Dear colleague,

Your SiCOH film, modelled with spherical pores of radius 1 nm and a total porosity of 25 percent, has an internal surface of 0.647 nm$^{-1}$, that is 647 m$^2$ per cm$^3$ of film, if the pores are placed at random and may overlap. The general statement behind this number is

$$S=-\frac{3}{R}\,(1-P)\ln(1-P),\qquad S_{\max}=\frac{3}{eR}\ \text{ at }\ P=1-\frac1e .$$

A periodic cube just wide enough for one pore already gives this law without approximation. I solve that cube first, then treat the extended film and compare the two.

## What is counted

The porosity $P$ is the mean pore volume divided by the film volume, where the film volume contains both pores and solid. All pores count, whether or not they are connected to the outside. The internal surface $S$ is the mean area of the boundary between pore and solid, divided by the same film volume. If part of one sphere's surface lies inside another sphere, there is pore on both sides of it, so that part is not counted. The top and bottom faces of the film are not counted either.

All pores have the same radius $R$, with volume and area

$$v=\frac{4\pi R^3}{3},\qquad a=4\pi R^2,\qquad \frac{a}{v}=\frac3R .$$

The pore centres are independent of each other. The chemistry of the skeleton does not enter: $R$ and $P$ are the two inputs.

## The smallest cell

Take a cube of side $L$ and join its opposite faces, so that a pore leaving through one face comes back through the opposite one. The nearest periodic image of a pore centre is at distance $L$. A pore therefore does not overlap its own images if $L\ge 2R$, and the smallest such cube has

$$L=2R,\qquad V=8R^3,\qquad q=\frac vV=\frac{\pi}{6}.$$

For your radius the side is 2 nm.

The number $N$ of pores in the cube is random, with a Poisson distribution of mean $\mu$:

$$p_N=e^{-\mu}\frac{\mu^N}{N!}.$$

Given $N$, each centre is placed uniformly in the cube, independently of the others. The single free parameter $\mu$ will be fixed by the porosity.

**Solid fraction.** Choose a point in the cube. It lies in solid if no pore centre is within a distance $R$ of it. The forbidden ball has volume $v$ and fills the fraction $q$ of the cube, so each centre avoids it with probability $1-q$. For $N$ independent centres the mean solid fraction is $(1-q)^N$. Averaging over $N$ gives

$$1-P=\sum_{N=0}^{\infty}p_N(1-q)^N=e^{-\mu}e^{\mu(1-q)}=e^{-\mu q}.$$

Hence $\mu q=-\ln(1-P)$.

**Wall area.** Now choose a point on the surface of one of the $N$ pores. It borders on solid if none of the other $N-1$ centres is within $R$ of it, which has probability $(1-q)^{N-1}$. The mean exposed area in the cube is therefore

$$\langle A_N\rangle=N\,a\,(1-q)^{N-1}.$$

Averaging over $N$ and dividing by $V$,

$$S=\frac aV\sum_{N=1}^{\infty}p_N\,N(1-q)^{N-1}
=\frac aV\,\mu\,e^{-\mu q}.$$

In the sum, $N/N!=1/(N-1)!$ releases one factor $\mu$, and the rest is the exponential series again.

Finally write $a/V=(a/v)\,q=3q/R$ and insert the porosity:

$$S=\frac3R\,(\mu q)\,e^{-\mu q}=-\frac3R\,(1-P)\ln(1-P).$$

This is the full law, from a cube with room for one pore across its width.

## The cube in numbers

A porosity of 25 percent requires a mean count of $\mu=$ 0.549 pores per cube. The table splits the two averages by the number of pores. The areas are per cube volume, in nm$^{-1}$, and "weighted" means multiplied by $p_N$.

| $N$ | $p_N$ | solid fraction | weighted solid | wall area | weighted area |
|---|---|---|---|---|---|
| 0 | 0.577 | 1 | 0.577 | 0 | 0 |
| 1 | 0.317 | 0.476 | 0.151 | 1.57 | 0.498 |
| 2 | 0.0871 | 0.227 | 0.0198 | 1.50 | 0.130 |
| 3 | 0.0160 | 0.108 | 0.00173 | 1.07 | 0.0171 |
| 4 or more | 0.00246 | | 1.19 × 10⁻⁴ | | 0.00159 |
| sum | 1 | | 0.750 | | 0.647 |

More than half of the cubes contain no pore at all. A cube with two pores has less exposed wall on average than a cube with one, because at this cube size the overlap hides more area than the second pore brings. The last column adds up to the value given by the closed formula, 0.647 nm$^{-1}$.

## Two pores, done by geometry

The factor $(1-q)^{N-1}$ came from a probability argument. For $N=2$ you can obtain it from the shape of the overlap instead.

Let the two centres be a distance $d<2R$ apart. The spheres meet in a circle, and each loses a cap of height $R-d/2$. A cap of height $h$ has area $2\pi Rh$, so the two spheres together lose

$$H(d)=4\pi R\left(R-\frac d2\right).$$

In the periodic cube the second pore can overlap several images of the first. These images do not overlap one another, so the hidden caps on the second pore are separate and their areas add. The same holds with the two pores exchanged. Averaging over the relative position in the cube and summing over images is then one integral over all space:

$$\langle H\rangle=\frac1V\int_0^{2R}4\pi d^2\,H(d)\,\mathrm dd
=\frac{16\pi^2R}{V}\left(\frac{8R^4}{3}-2R^4\right)=\frac{32\pi^2R^5}{3V}.$$

Since $2av=32\pi^2R^5/3$, this equals $2a\,v/V=2aq$. The exposed area is

$$\langle A_2\rangle=2a-2aq=2a(1-q),$$

in agreement with the probability argument.

The volume can be checked in the same way. The lens shared by the two spheres has volume $\pi(4R+d)(2R-d)^2/12$, and its integral over all relative positions is $v^2$. The mean pore volume in a two-pore cube is therefore $2v-v^2/V$, which leaves the solid fraction $1-2q+q^2=(1-q)^2$.

## The extended film

Now let the pore centres form a Poisson process of uniform number density $n$ in unlimited space, and regard the film as a slab cut from this medium. The number of centres in any region of volume $v$ is then Poisson distributed with mean $nv$. A given point lies in solid if the ball of radius $R$ around it holds no centre:

$$1-P=e^{-nv}.$$

For the surface, use the growth of the pores. Enlarge every radius by a small $\mathrm dR$ while the centres stay where they are. To first order, the pores gain a layer of thickness $\mathrm dR$ on every exposed piece of wall, so the solid fraction falls by $S\,\mathrm dR$. Therefore

$$S=-\left.\frac{\partial(1-P)}{\partial R}\right|_{n}
=n\,\frac{\mathrm dv}{\mathrm dR}\,e^{-nv}=n\,a\,e^{-nv}.$$

With $nv=-\ln(1-P)$ and $a/v=3/R$ this becomes

$$S=-\frac3R(1-P)\ln(1-P).$$

The comparison with the cube is now direct. Put $n=\mu/V$; then $nv=\mu q$, and both formulas of the film turn into those of the cube. The two agree at every porosity $0\le P<1$. The cube size drops out because each average asks for one thing: whether a ball of volume $v$ is free of centres. The cube with $L=2R$ can hold that ball without self-overlap, and a larger cube gives the same answer.

For your film the density of centres is $n=$ 0.0687 nm$^{-3}$.

## Why the pore number must fluctuate

Suppose you put exactly $N$ pores in every periodic cube and adjust the cube volume to obtain the porosity $P$. The solid fraction is then $(1-v/V)^N=1-P$, so $v/V=1-(1-P)^{1/N}$. The wall area per volume becomes

$$S_N=\frac3R\,N\left[(1-P)^{1-1/N}-(1-P)\right],$$

provided that the cube side is still at least $2R$.

To compare this with the law, set $x=-\ln(1-P)$. Then

$$S_N=\frac3R\,(1-P)\,x\;\frac{e^{x/N}-1}{x/N}.$$

The last fraction has the series $1+y/2+y^2/6+\dots$ with $y=x/N$. For $P>0$ it is larger than 1, it decreases as $N$ increases, and it tends to 1. A fixed count thus overestimates the area at given $P$ and $R$, and the law is recovered as $N\to\infty$.

At your porosity:

| pores per cube | cube side (nm) | area per volume (nm$^{-1}$) |
|---|---|---|
| 1, fixed | 2.56 | 0.750 |
| 2, fixed | 3.15 | 0.696 |
| Poisson, mean 0.549 | 2 | 0.647 |

The first row is also the result for separate spheres, $S_1=3P/R$. Relative to that value, random overlap removes 13.7 percent of the wall area at the same porosity.

## Where the area is largest

Differentiate the law at fixed $R$:

$$\frac{\mathrm dS}{\mathrm dP}=\frac3R\left[1+\ln(1-P)\right],\qquad
\frac{\mathrm d^2S}{\mathrm dP^2}=-\frac{3}{R(1-P)}<0 .$$

The slope vanishes at $1-P=1/e$. Because the second derivative is negative throughout $0\le P<1$, this is the one maximum, with height $3/(eR)$.

For your pore radius the maximum lies at a porosity of 63.2 percent and reaches 1.10 nm$^{-1}$. Your film has 58.7 percent of that area.

The small cube shows what happens there. The condition $1-P=1/e$ means $\mu q=1$: on average, one pore centre lies within reach of a given point. At fixed $R$ and $V$, the area $S=(a/V)\,\mu\,e^{-\mu q}$ changes with the mean count as

$$\frac{\mathrm dS}{\mathrm d\mu}=\frac aV\,(1-\mu q)\,e^{-\mu q}.$$

The mean wall area therefore grows with the mean count for $\mu q<1$ and falls for $\mu q>1$. In the cube with $L=2R$ the turning point is at $\mu=6/\pi$, or 1.91 pores.

If you divide by the volume of solid instead of the film volume, the maximum disappears:

$$\frac{S}{1-P}=-\frac3R\ln(1-P),$$

which rises throughout with $P$. For your film it is 0.863 nm$^{-1}$. An area per mass of film follows this second curve if the skeleton has a fixed density, so the two ways of reporting an area should not be mixed.

## Using it on your data

**Area per wafer area.** The mean wall area in a slab of thickness $t$ is $St$ per unit of wafer area. For an assumed thickness of 100 nm, each square centimetre of wafer carries 64.7 cm$^2$ of internal wall.

**Radius from area and porosity.** If you know $S$ and $P$, the model returns

$$R=-\frac{3}{S}(1-P)\ln(1-P).$$

At fixed $S$, a small error $\delta P$ in the porosity changes this radius by

$$\frac{\delta R}{R}=\frac{1+\ln(1-P)}{-(1-P)\ln(1-P)}\;\delta P .$$

For an assumed error of 1 percentage point at your porosity, the radius shifts by 3.30 percent to first order. A relative error in $S$ passes to $R$ with the same size and the opposite sign, again to first order.

**Porosity from area and radius.** This direction has two answers for $0<S<S_{\max}$, one on each side of the maximum. With your radius, the area of your film also belongs to a porosity of 91.1 percent. An area and a radius therefore do not fix the porosity until you know which side of the maximum applies.

Porosity $P$ is varied in the figure, which shows the internal surface $S$ at a fixed pore radius of 1 nm. The curve crosses the level of your film's area twice, at 25 percent on the rising side of the maximum and at 91.1 percent on the falling side.

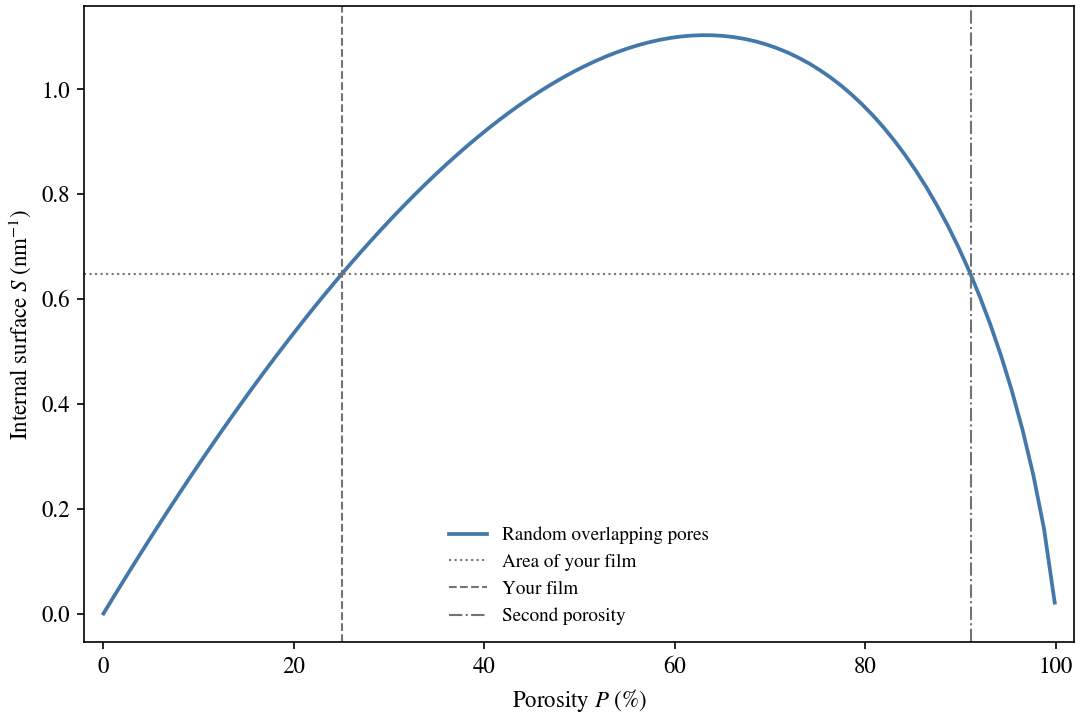

**Two pore sizes.** Let two independent Poisson populations have equal number densities and radii $R_1$ and $R_2$. A point is in solid if it is missed by both, so the exponents add. The growth argument, applied to both radii together, gives

$$S=-3\,\frac{R_1^2+R_2^2}{R_1^3+R_2^3}\,(1-P)\ln(1-P).$$

With assumed radii of 0.8 nm and 1.2 nm, whose mean is your 1 nm, the area at the same porosity is 0.601 nm$^{-1}$. This is less than the single-size value of 0.647 nm$^{-1}$. If you insert such an area into the single-size formula, you obtain a radius of 1.08 nm. That radius is the ratio $(R_1^3+R_2^3)/(R_1^2+R_2^2)$, which weights the larger pores more strongly than the arithmetic mean does.